# Free-volume theory of colloid–polymer mixtures

## The model and the sum over polymers

**Student:** Hard spheres don't attract one another, and ideal polymers don't interact with one another at all. How can a mixture of the two separate into a gas and a liquid?

**Lecturer:** Through the volume that the colloids leave to the polymer. We'll calculate it, starting from two premises.

*Premise 1.* The colloids are $N$ hard spheres of radius $R$ and volume $v=4\pi R^3/3$ in a volume $V$, so their volume fraction is $\phi=Nv/V$. They obey classical statistics at temperature $T$, with $\beta=1/k_BT$. The solvent is a structureless background, and we take the thermodynamic limit.

*Premise 2.* The polymers are ideal among themselves, but a polymer centre cannot come closer than $R(1+q)$ to a colloid centre. The size ratio $q$, the polymer radius divided by $R$, is independent of concentration.

Let the system exchange polymer with a reservoir that holds no colloids, and normalise the polymer activity $z$ so that it equals the number density there. The reservoir then has osmotic pressure $\Pi_r=zk_BT$ and polymer volume fraction $\eta_r=zvq^3$.

**Student:** A sealed sample has no reservoir. Haven't you changed the problem?

**Lecturer:** Coexisting phases in a sealed sample share one polymer chemical potential $\mu_p$, and hence one $z$. Taking $z$ as the variable meets that condition from the outset, and we can recover the polymer number $N_p$ afterwards. The potential for fixed $N$, $V$, $T$ and $z$ is the semi-grand potential $\Omega=F-\mu_pN_p$, where $F$ is the Helmholtz free energy.

Freeze the colloids, and call the volume open to polymer centres $V_f$. Each polymer explores it independently, so the grand partition function of the polymers is

$$\sum_{n=0}^{\infty}\frac{(zV_f)^n}{n!}=e^{zV_f}.$$

Now integrate this weight over all non-overlapping colloid configurations. The result is the hard-sphere partition function $e^{-\beta F_0}$ times the average of the weight in the polymer-free system, which I write $\langle\cdots\rangle_0$. Therefore

$$\Omega=F_0-k_BT\ln\left\langle e^{zV_f}\right\rangle_0. \tag{1}$$

**Student:** I still see no attraction.

**Lecturer:** Take two colloids a distance $r$ apart. Each excludes polymer centres from a sphere of volume $v(1+q)^3$. For $2R\le r\le 2R(1+q)$ these spheres overlap in a lens, and adding its two spherical caps gives

$$\frac{V_{\rm ov}(r)}{v}=(1+q)^3-\frac34(1+q)^2\frac rR+\frac1{16}\left(\frac rR\right)^3. \tag{2}$$

The free volume is $V_f=V-2v(1+q)^3+V_{\rm ov}$, so the weight $e^{zV_f}$ acts as an attractive pair potential $-\Pi_rV_{\rm ov}(r)$. At contact $V_{\rm ov}=vq^2(3+2q)/2$, and the depth of the well in units of $k_BT$ is

$$\varepsilon=\eta_r\left(1+\frac{3}{2q}\right). \tag{3}$$

## The free-volume approximation

**Student:** That handles two colloids. With $N$ of them I can't evaluate the average in (1).

**Lecturer:** Expand its logarithm in cumulants:

$$\ln\left\langle e^{zV_f}\right\rangle_0=z\langle V_f\rangle_0+\frac{z^2}{2}\left(\langle V_f^2\rangle_0-\langle V_f\rangle_0^2\right)+\cdots$$

*Premise 3.* We keep the first term and drop the rest.

With the free-volume fraction $\alpha(\phi)=\langle V_f\rangle_0/V$, equation (1) becomes

$$\boxed{\Omega=F_0-\Pi_r\,\alpha(\phi)\,V.} \tag{4}$$

**Student:** You've thrown away the fluctuations without showing that they are small.

**Lecturer:** That is why I list it as a premise. It evaluates the free volume in the configurations that the colloids would have without polymer. For an isolated pair it replaces the weight $e^{zV_{\rm ov}}$ by $1+zV_{\rm ov}$.

We do know the sign of the error. Jensen's inequality gives $\langle e^{zV_f}\rangle_0\ge e^{z\langle V_f\rangle_0}$. With the true hard-sphere $F_0$ and $\alpha$, equation (4) is therefore an upper bound on (1), and the two agree to first order in $z$.

The polymer content follows by differentiation: $N_p=-z\,\partial(\beta\Omega)/\partial z=z\alpha V$. The polymer volume fraction inside a phase is thus

$$\eta=\alpha(\phi)\,\eta_r. \tag{5}$$

## The free-volume fraction

**Student:** Why isn't $\alpha$ simply $1-\phi(1+q)^3$?

**Lecturer:** That expression subtracts every lens twice. To do better, read $\alpha$ as the probability that a test sphere of radius $qR$, placed at random in the hard-sphere fluid, overlaps no colloid. Widom's insertion theorem then gives

$$\alpha=e^{-w(q)},$$

where $k_BT\,w$ is the reversible work of inserting the test sphere. We can find $w$ at both ends of the range of $q$.

For the small end, continue $q$ to the interval $-1<q\le0$, where the exclusion radius $R(1+q)$ is at most $R$. The exclusion spheres cannot overlap there, so your expression holds:

$$w(q)=-\ln\left[1-\phi(1+q)^3\right].$$

**Student:** But we need positive $q$, where they do overlap.

**Lecturer:** Count the overlaps for small positive $q$. A pair contributes if its gap is below $2qR$, and for a finite pair distribution at contact the number of such pairs is of order $q$. Each lens has a volume of order $q^2$, by (2). The correction is therefore of order $q^3$, and $w$ and its first two derivatives are continuous at $q=0$. With the abbreviation

$$y=\frac{\phi}{1-\phi},$$

differentiating the logarithm at $q=0$ gives $dw/dq=3y$ and $d^2w/dq^2=6y+9y^2$.

At the large end, inserting the sphere means opening a macroscopic cavity. The work is the pressure $P$ times the volume $vq^3$, plus terms that grow no faster than the surface. Hence $w/q^3$ tends to the reduced pressure $\beta Pv$.

*Premise 4 (scaled-particle interpolation).* For all $q\ge0$, $w$ is the cubic polynomial that has these three Taylor coefficients and this limit.

Calling the reduced pressure in this scheme $p_{\rm sp}$, we have

$$w=-\ln(1-\phi)+3yq+\left(3y+\frac92y^2\right)q^2+p_{\rm sp}\,q^3. \tag{6}$$

**Student:** You've traded one unknown for another. What is $p_{\rm sp}$?

**Lecturer:** Equation (6) fixes it. At $q=1$ the test sphere is another colloid, so $w(1)$ is the excess chemical potential of the hard spheres in units of $k_BT$. Adding the ideal part $\ln\phi$, and omitting a constant, gives

$$\mu_{\rm sp}=\ln y+6y+\frac92y^2+p_{\rm sp}.$$

The Gibbs–Duhem relation at fixed temperature reads $dp_{\rm sp}=\phi\,d\mu_{\rm sp}$, with $\phi=y/(1+y)$. Multiplying it by $1+y$, we get

$$(1+y)\frac{dp_{\rm sp}}{dy}=1+6y+9y^2+y\frac{dp_{\rm sp}}{dy}.$$

The terms $y\,dp_{\rm sp}/dy$ cancel. Integrating from zero pressure at $y=0$ leaves

$$p_{\rm sp}=y+3y^2+3y^3. \tag{7}$$

Insert (7) into (6), collect powers of $y$ and exponentiate:

$$\boxed{\alpha=(1-\phi)\,e^{-Q},\qquad Q=Ay+By^2+Cy^3,} \tag{8}$$

$$A=3q+3q^2+q^3,\qquad B=\frac92q^2+3q^3,\qquad C=3q^3.$$

**Student:** An interpolation could have lost the lenses altogether. Can you show that they are still in there?

**Lecturer:** Yes, from the derivatives of $\alpha$. Let primes denote $d/d\phi$ and a subscript $y$ denote $d/dy$. Since $y'=(1+y)^2$ and $1-\phi=1/(1+y)$,

$$\alpha'=-e^{-Q}\left[1+(1+y)Q_y\right],\qquad \alpha''=(1+y)^3e^{-Q}\left(Q_y^2-Q_{yy}\right), \tag{9}$$

where $Q_y=A+2By+3Cy^2$. At $\phi=0$ these give $\alpha'=-(1+q)^3$, which is your single-sphere term, and

$$\alpha''(0)=A^2-2B=12q^3+15q^4+6q^5+q^6.$$

Now count the lenses directly. At low density the pairs are distributed uniformly over $r>2R$, so they add $\tfrac12(\phi/v)^2\int V_{\rm ov}\,d^3r$ to $\alpha$. From (2),

$$\frac1{v^2}\int_{2R}^{2R(1+q)}V_{\rm ov}\,4\pi r^2\,dr=(1+q)^6-8(1+q)^3+9(1+q)^2-2.$$

Expanding the right side gives the same polynomial as $\alpha''(0)$. Equation (8) thus reproduces the geometry through order $\phi^2$ for every $q$.

**Student:** And where is the attraction at higher density?

**Lecturer:** In the sign of $\alpha''$. Write out the last factor in (9):

$$Q_y^2-Q_{yy}=(A^2-2B)+(4AB-6C)y+(4B^2+6AC)y^2+12BCy^3+9C^2y^4.$$

We have just seen that the first coefficient is positive. The second is $36q^3+90q^4+54q^5+12q^6$, and the others contain no minus sign. So $\alpha''>0$ for $q>0$ and $0<\phi<1$.

Because $\alpha$ is convex, splitting a uniform sample into a dilute and a dense part increases the total free volume. By (4) that lowers the polymer term in $\Omega$, in proportion to $\Pi_r$. The term $F_0$ decides whether the split pays overall.

## Phase equilibrium

**Student:** Then you owe me $F_0$, and for a crystal as well as a fluid.

**Lecturer:** Write $f=\beta F_0v/V$, with subscripts $F$ for the fluid and $X$ for the crystal. Both contain a term $\phi\ln(\Lambda^3/v)$, where $\Lambda$ is the thermal wavelength. It shifts all colloid chemical potentials equally, so I drop it.

*Premise 5.* The fluid has the Carnahan–Starling free energy, and the crystal has the cell free energy of a face-centred cubic lattice:

$$f_F=\phi\left[\ln\phi-1+\frac{4\phi-3\phi^2}{(1-\phi)^2}\right],\qquad f_X=\phi\left[\ln\frac{27}{8}-3\ln\left(\frac{\phi_{\rm cp}}{\phi}-1\right)\right]. \tag{10}$$

Here $\phi_{\rm cp}=\pi/(3\sqrt2)$ is the close-packed fraction. We use the fluid branch for $0<\phi<\phi_{\rm cp}$ and the crystal branch for $\tfrac12\le\phi<\phi_{\rm cp}$.

The cell form arises as follows. Neighbouring sites are a distance $d=2R(\phi_{\rm cp}/\phi)^{1/3}$ apart. Confine each colloid to a ball of radius $d-2R$, the largest in which it cannot hit neighbours held on their sites. The ball has volume $v_c=8v[(\phi_{\rm cp}/\phi)^{1/3}-1]^3$, and the model keeps its leading term near close packing, $\tfrac{8}{27}v(\phi_{\rm cp}/\phi-1)^3$. A free energy of $k_BT\ln(\Lambda^3/v_c)$ per particle then gives $f_X$.

**Student:** I have two objections. You derived $\alpha$ for a fluid, and the pressure that follows from $f_F$ isn't the one in (7).

**Lecturer:** The first calls for one more premise.

*Premise 6.* The same function (8) is used for $\alpha$ in both phases.

As for the second, (7) served to fix a coefficient in $\alpha$. Thermodynamic consistency requires that the chemical potential and the pressure of a phase derive from one potential, and we arrange that now. In reduced form, (4) is

$$\omega(\phi)=\frac{\beta\Omega v}{V}=f(\phi)-\tilde\Pi\,\alpha(\phi),\qquad \tilde\Pi=\beta\Pi_rv=\frac{\eta_r}{q^3}.$$

The colloid chemical potential is $\partial\Omega/\partial N$ and the total pressure is $-\partial\Omega/\partial V$, both at fixed $z$. In units of $k_BT$ and $k_BT/v$ they are $\mu=\omega'$ and $p=\phi\omega'-\omega$, so

$$\mu=\mu^0-\tilde\Pi\alpha',\qquad p=p^0+\tilde\Pi h,\qquad h=\alpha-\phi\alpha'=e^{-Q}(1+yQ_y). \tag{11}$$

The hard-sphere parts $\mu^0=f'$ and $p^0=\phi f'-f$ follow from (10):

$$\mu_F^0=\ln\phi+\frac{8\phi-9\phi^2+3\phi^3}{(1-\phi)^3},\qquad p_F^0=\frac{\phi(1+\phi+\phi^2-\phi^3)}{(1-\phi)^3},$$

$$\mu_X^0=\frac{f_X}{\phi}+\frac{3}{1-\phi/\phi_{\rm cp}},\qquad p_X^0=\frac{3\phi}{1-\phi/\phi_{\rm cp}}.$$

The tangent to $\omega$ at a given state is the line with slope $\mu$ and intercept $-p$. Two phases with equal $\mu$ and $p$ therefore share a tangent. A state is stable if its tangent lies nowhere above either branch, because no split at the same mean $\phi$ can then lower $\Omega$.

For a fluid at $\phi_F$ and a crystal at $\phi_X$, both coexistence conditions are linear in $\tilde\Pi$. Solving each for it gives

$$\tilde\Pi=\frac{\mu_X^0(\phi_X)-\mu_F^0(\phi_F)}{\alpha'(\phi_X)-\alpha'(\phi_F)}=\frac{p_X^0(\phi_X)-p_F^0(\phi_F)}{h(\phi_F)-h(\phi_X)}. \tag{12}$$

Choose $\phi_F$, solve the second equality for $\phi_X$, and read off $\tilde\Pi$.

## When is there a liquid?

**Student:** That is freezing. I asked about a gas and a liquid.

**Lecturer:** Those are two points on the fluid branch with a common tangent, which requires that branch to lose its convexity. The curvature $\omega_F''=f_F''-\tilde\Pi\alpha''$ vanishes on the spinodal

$$\tilde\Pi_s(\phi)=\frac{f_F''}{\alpha''},\qquad f_F''=\frac{1+4\phi+4\phi^2-4\phi^3+\phi^4}{\phi(1-\phi)^4}. \tag{13}$$

This function is positive. It diverges as $\phi\to0$ through $f_F''$, and formally as $\phi\to1$ through the factor $e^{Q}$, so it has a minimum. Provided it lies below $\phi_{\rm cp}$, within the range of the fluid branch, the minimum is the critical point $(\phi_c,\tilde\Pi_c)$, where $\omega_F''$ and $\omega_F'''$ both vanish. The fluid branch is then convex below $\tilde\Pi_c$, and above it a gas–liquid loop opens.

**Student:** So every polymer size that has a critical point gives a liquid?

**Lecturer:** You haven't yet compared it with the crystal. Let $\mu_c$ and $p_c$ be the values of (11) at the critical point. At $\tilde\Pi=\tilde\Pi_c$, measure the least height of the crystal branch above the critical tangent:

$$\Delta(q)=\min_{1/2\le\phi<\phi_{\rm cp}}\left[\omega_X(\phi)-(\mu_c\phi-p_c)\right]. \tag{14}$$

If $\Delta<0$, forming some crystal lowers $\Omega$, and the critical point is metastable. If $\Delta>0$, the critical point is stable. By continuity the gas–liquid tangents just above $\tilde\Pi_c$ then also pass below the crystal branch, so there is a stable gas–liquid region.

Minimising (13) and then (14) numerically at two neighbouring size ratios gives:

| $q$ | $\phi_c$ | $\eta_{r,c}=q^3\tilde\Pi_c$ | $\Delta$ |
|---|---|---|---|
| 0.325 | 0.320 | 0.376 | −0.023 |
| 0.335 | 0.313 | 0.380 | 0.035 |

The sign changes between the rows, and linear interpolation puts the zero at $q^*\approx$ 0.33. This is a critical end point, where the critical fluid coexists with the crystal. As $q$ rises through $q^*$, a stable gas–liquid region appears. The threshold belongs to the model defined by Premises 1 to 6, since it depends on both free energies in (10) as well as on (4) and (8).

The crystal branch is compared with the critical tangent in the plot, which shows the least height $\Delta$ of (14) against $q$, with $\tilde\Pi$ set to its critical value at each size ratio. To the left of $q^*\approx$ 0.33 the crystal branch dips below the tangent, so the critical point is metastable. To the right it clears the tangent, and the critical point is stable.

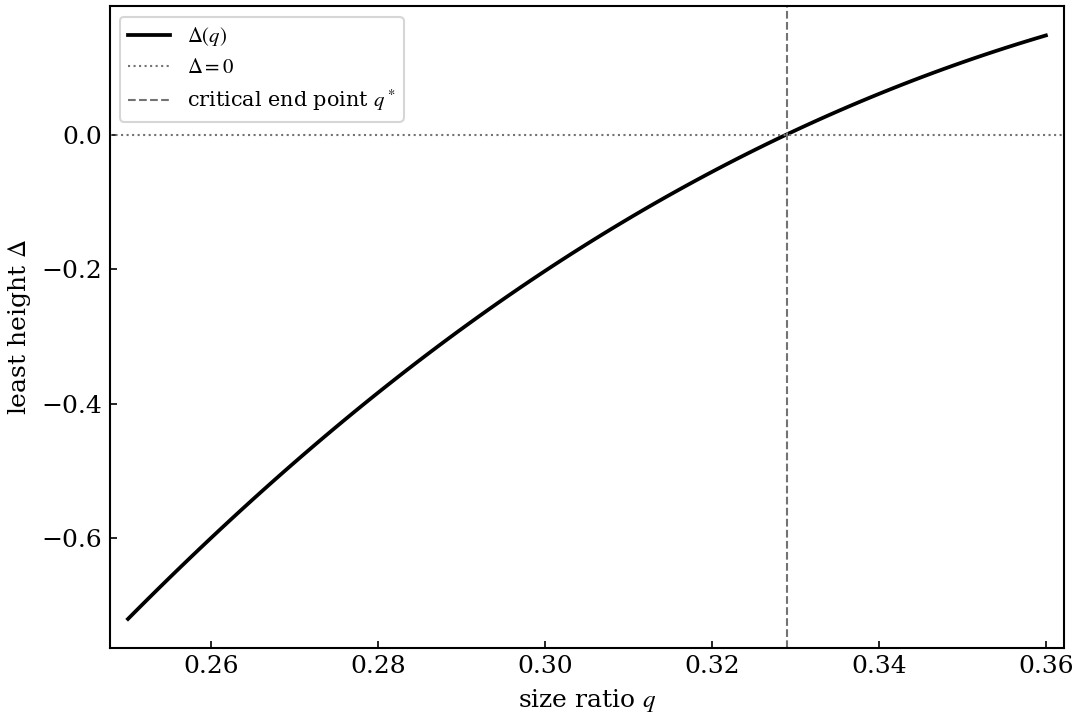

## A mixture with small polymers

**Student:** Then what does a polymer well below that threshold do? Take $q$ = 0.1.

**Lecturer:** The coefficients in (8) are then $A$ = 0.331, $B$ = 0.048 and $C$ = 0.003. Without polymer, coexistence follows from $\mu_F^0=\mu_X^0$ and $p_F^0=p_X^0$. With polymer, let us ask which reservoir concentration brings the coexisting fluid down to $\phi_F$ = 0.1. Equation (12) gives $\tilde\Pi$ = 238, and the two cases compare as follows.

| Case | $\eta_r$ | $\phi_F$ | $\phi_X$ | $\phi_X-\phi_F$ |
|---|---|---|---|---|
| Without polymer | 0 | 0.491 | 0.541 | 0.050 |
| With polymer | 0.238 | 0.1 | 0.705 | 0.605 |

**Student:** A gap that wide could hide a gas–liquid transition. How do you know that your pair of phases is the stable one?

**Lecturer:** The minimum of (13) lies at $\phi_c$ = 0.606 and $\eta_{r,c}$ = 0.259. Our $\eta_r$ is smaller, so the fluid branch is convex and lies nowhere below the common tangent. A scan of the crystal branch in steps of $1/200$ in $\phi$ finds no point below the tangent either.

The critical point itself is metastable. At equal $\phi$ the polymer term is the same on both branches, so $\omega_X-\omega_F=f_X-f_F$, which equals −0.773 at $\phi_c$. The minimum in (14) cannot exceed that value, and hence $\Delta<0$.

**Student:** And how much work is Premise 3 doing at this concentration?

**Lecturer:** Equation (3) gives a well depth $\varepsilon$ = 3.81. For a pair at contact the truncation replaces the weight $e^{\varepsilon}$ = 45 by $1+\varepsilon$ = 4.8. These coexistence values are therefore predictions of (4), with the truncation as part of the model.

Within that model, the free-volume fraction is 0.867 in the fluid and 0.097 in the crystal. By (5), the polymer volume fractions are 0.206 and 0.023. The mixture separates into a dilute colloidal fluid rich in polymer and a dense crystal poor in polymer, across a gap in $\phi$ that is 12 times as wide as that of the pure hard spheres.